\section{Polarisation parameters from Schwinger multichannel phase shifts}

\subsection*{The amplitude}
We use atomic units, fixed nuclei and an energy $E$ below the ionisation threshold. For an electron and an $N$-electron target, $H=H_0+V$ with $V$ taken to be of short range, and $\hat H=E-H$. Let $P$ project electrons $1,\dots,N$ on the open target states, let $S_n$ be such a state times $e^{i\mathbf k_n\cdot\mathbf r_{N+1}}$, and let $G_P=P(E-H_0+i0)^{-1}$.

The antisymmetric scattering state obeys $P\Psi_n=S_n+G_PV\Psi_n$ and $\hat H\Psi_n=0$. Adding $V$ times the first equation to $\eta-P$ times the second gives $A\Psi_n=VS_n$ for any real $\eta$. Since $[P,H_0]=0$,
\begin{equation}
A=\tfrac12(PV+VP)-VG_PV+\eta\hat H-\tfrac12(\hat HP+P\hat H).
\end{equation}
With $\Psi_m^-$ the incoming-wave state, the functional
\begin{equation}
-2\pi f_{mn}=\langle S_m|V|\Psi_n\rangle+\langle\Psi_m^-|V|S_n\rangle-\langle\Psi_m^-|A|\Psi_n\rangle
\end{equation}
is stationary if integration by parts leaves no surface term. Where one electron is far from the target, $\hat H$ gives $N+1$ equal contributions, one per electron, while the last term of $A$ subtracts that of electron $N+1$. For $\eta=1/(N+1)$ these outer contributions cancel, surface terms included, so square-integrable configurations $\chi_\mu$ suffice. Varying their coefficients gives
\begin{equation}\label{smc}
f_{mn}=-\frac1{2\pi}\sum_{\mu\nu}\langle S_m|V|\chi_\mu\rangle(d^{-1})_{\mu\nu}\langle\chi_\nu|V|S_n\rangle,
\qquad d_{\mu\nu}=\langle\chi_\mu|A|\chi_\nu\rangle .
\end{equation}

\subsection*{The model}
Our model of an N$_2$ shape resonance has one open channel, with $E=k^2/2$, and one normalised polarisation configuration $c$, with $Pc=0$ and $H_0c=E_cc$. It has no explicit target electrons, so $\eta=1$; exchange is absorbed in
\begin{equation}
V=-\lambda|g\rangle\langle g|+\gamma\bigl(|g\rangle\langle c|+|c\rangle\langle g|\bigr),
\qquad g=Cr^2e^{-\beta r}Y_{21}(\hat{\mathbf r}).
\end{equation}
Here $g$ lies in the open channel, $C^2=(2\beta)^7/6!$, and $\beta=3$ is assumed. Then $\langle g|S\rangle=-4\pi(s/k)Y_{21}^*(\hat{\mathbf k})$, where
\begin{equation}
s(k)=\frac{48C\beta k^3}{(\beta^2+k^2)^4},\qquad
G=\langle g|G_P|g\rangle=\frac4\pi\int_0^\infty\frac{s(q)^2\,\mathrm dq}{k^2-q^2+i0}=R-iw ,
\end{equation}
with $R$ the principal value and $w=2s^2/k$. In the basis $(g,c)$, with $v=(-\lambda,\gamma)^{\mathsf T}$, one finds $d=\mathrm{diag}(-\lambda,E-E_c)-Gvv^{\mathsf T}$, hence
\begin{equation}
v^{\mathsf T}d^{-1}v=-\frac{\Lambda}{1+\Lambda G},\qquad
\Lambda=\lambda+\frac{\gamma^2}{E_c-E}.
\end{equation}
Equating \eqref{smc} to $(4\pi/k)e^{i\delta}\sin\delta\,Y_{21}(\hat{\mathbf k}')Y_{21}^*(\hat{\mathbf k})$ relates $\Lambda$ to the phase shift:
\begin{equation}\label{phase}
1/\Lambda=w\cot\delta-R .
\end{equation}

\subsection*{The inverse problem}
Find $\lambda$, $\gamma^2$ and $E_c$ from these phase shifts, made for the exercise, with independent standard errors $\sigma=0.005$ rad.
\begin{center}
\begin{tabular}{cccc}
$j$ & basis & $E_j$ (eV) & $\delta_j$ (rad)\\
\hline
0 & $g$ & 3.8 & 1.603\\
1 & $g,c$ & 2.0 & 0.425\\
2 & $g,c$ & 2.8 & 2.495
\end{tabular}
\end{center}

Equation \eqref{phase} gives $\Lambda_j=59.637$, $62.710$ and $62.911$ eV. Without $c$, $\Lambda_0=\lambda$. The other two rows fix $\Delta_j=\Lambda_j-\Lambda_0=\gamma^2/(E_c-E_j)$. With $h=E_2-E_1$ and $D=\Delta_2-\Delta_1$,
\begin{equation}
E_c=E_2+\frac{h\Delta_1}{D},\qquad \gamma^2=\frac{h\Delta_1\Delta_2}{D}.
\end{equation}

At fixed $\beta$ and $E_j$, differentiation carries the errors through:
\begin{align}
\mathrm d\Lambda_j&=\frac{\Lambda_j^2w_j}{\sin^2\delta_j}\,\mathrm d\delta_j,\\
\mathrm dE_c&=\frac h{D^2}\bigl(\Delta_2\,\mathrm d\Lambda_1-\Delta_1\,\mathrm d\Lambda_2-D\,\mathrm d\Lambda_0\bigr),\\
\mathrm d(\gamma^2)&=\frac h{D^2}\bigl(\Delta_2^2\,\mathrm d\Lambda_1-\Delta_1^2\,\mathrm d\Lambda_2-(\Delta_2^2-\Delta_1^2)\,\mathrm d\Lambda_0\bigr).
\end{align}
To first order, two parameters $p,p'$ have covariance $\sigma^2\sum_j(\partial p/\partial\delta_j)(\partial p'/\partial\delta_j)$. The model's parameters are therefore
\begin{align}
\lambda&=(59.637\pm0.008)\ \mathrm{eV},\\
\gamma^2&=(39.9\pm3.3)\ \mathrm{eV}^2,\\
E_c&=(15.0\pm1.0)\ \mathrm{eV}.
\end{align}
With these values, polarisation lowers the resonance, defined by $\delta=\pi/2$, from 3.78 to 2.35 eV.

Compared with the phase shift without polarisation ($\Lambda=\lambda$), the one that includes $c$ passes through $\pi/2$ at a lower energy and more steeply, so the resonance also becomes narrower. The figure shows both as functions of $E$, calculated from \eqref{phase} with $\beta=3$ and the parameters just found. The curves pass through the three data points by construction, since these fix the three parameters.

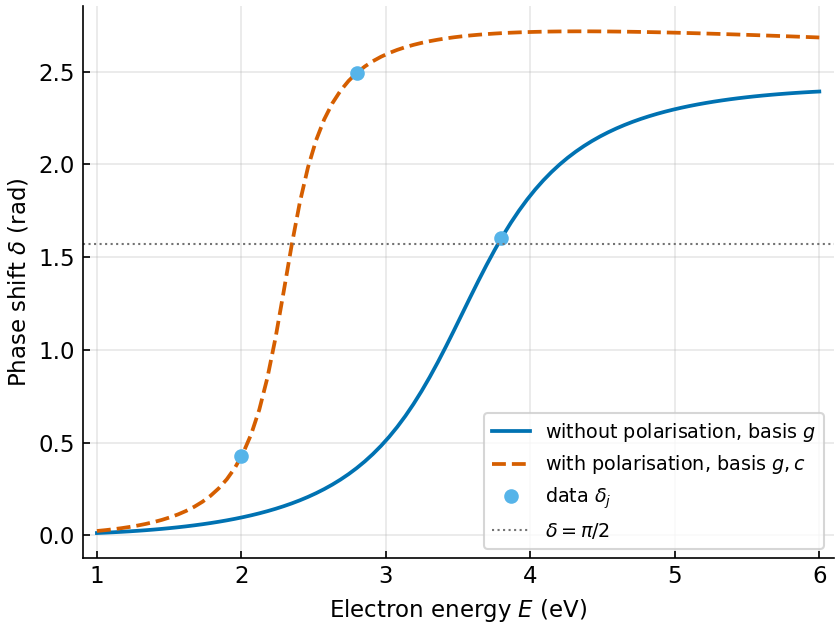

Separating $\gamma^2$ from $E_c$ rests on the difference $D=0.20$ eV, and their errors have correlation coefficient 0.999. The data thus fix the polarisation attraction $\Delta_1=\gamma^2/(E_c-E_1)$ to 0.46\,\%, but $\gamma^2$ itself to 8.3\,\%.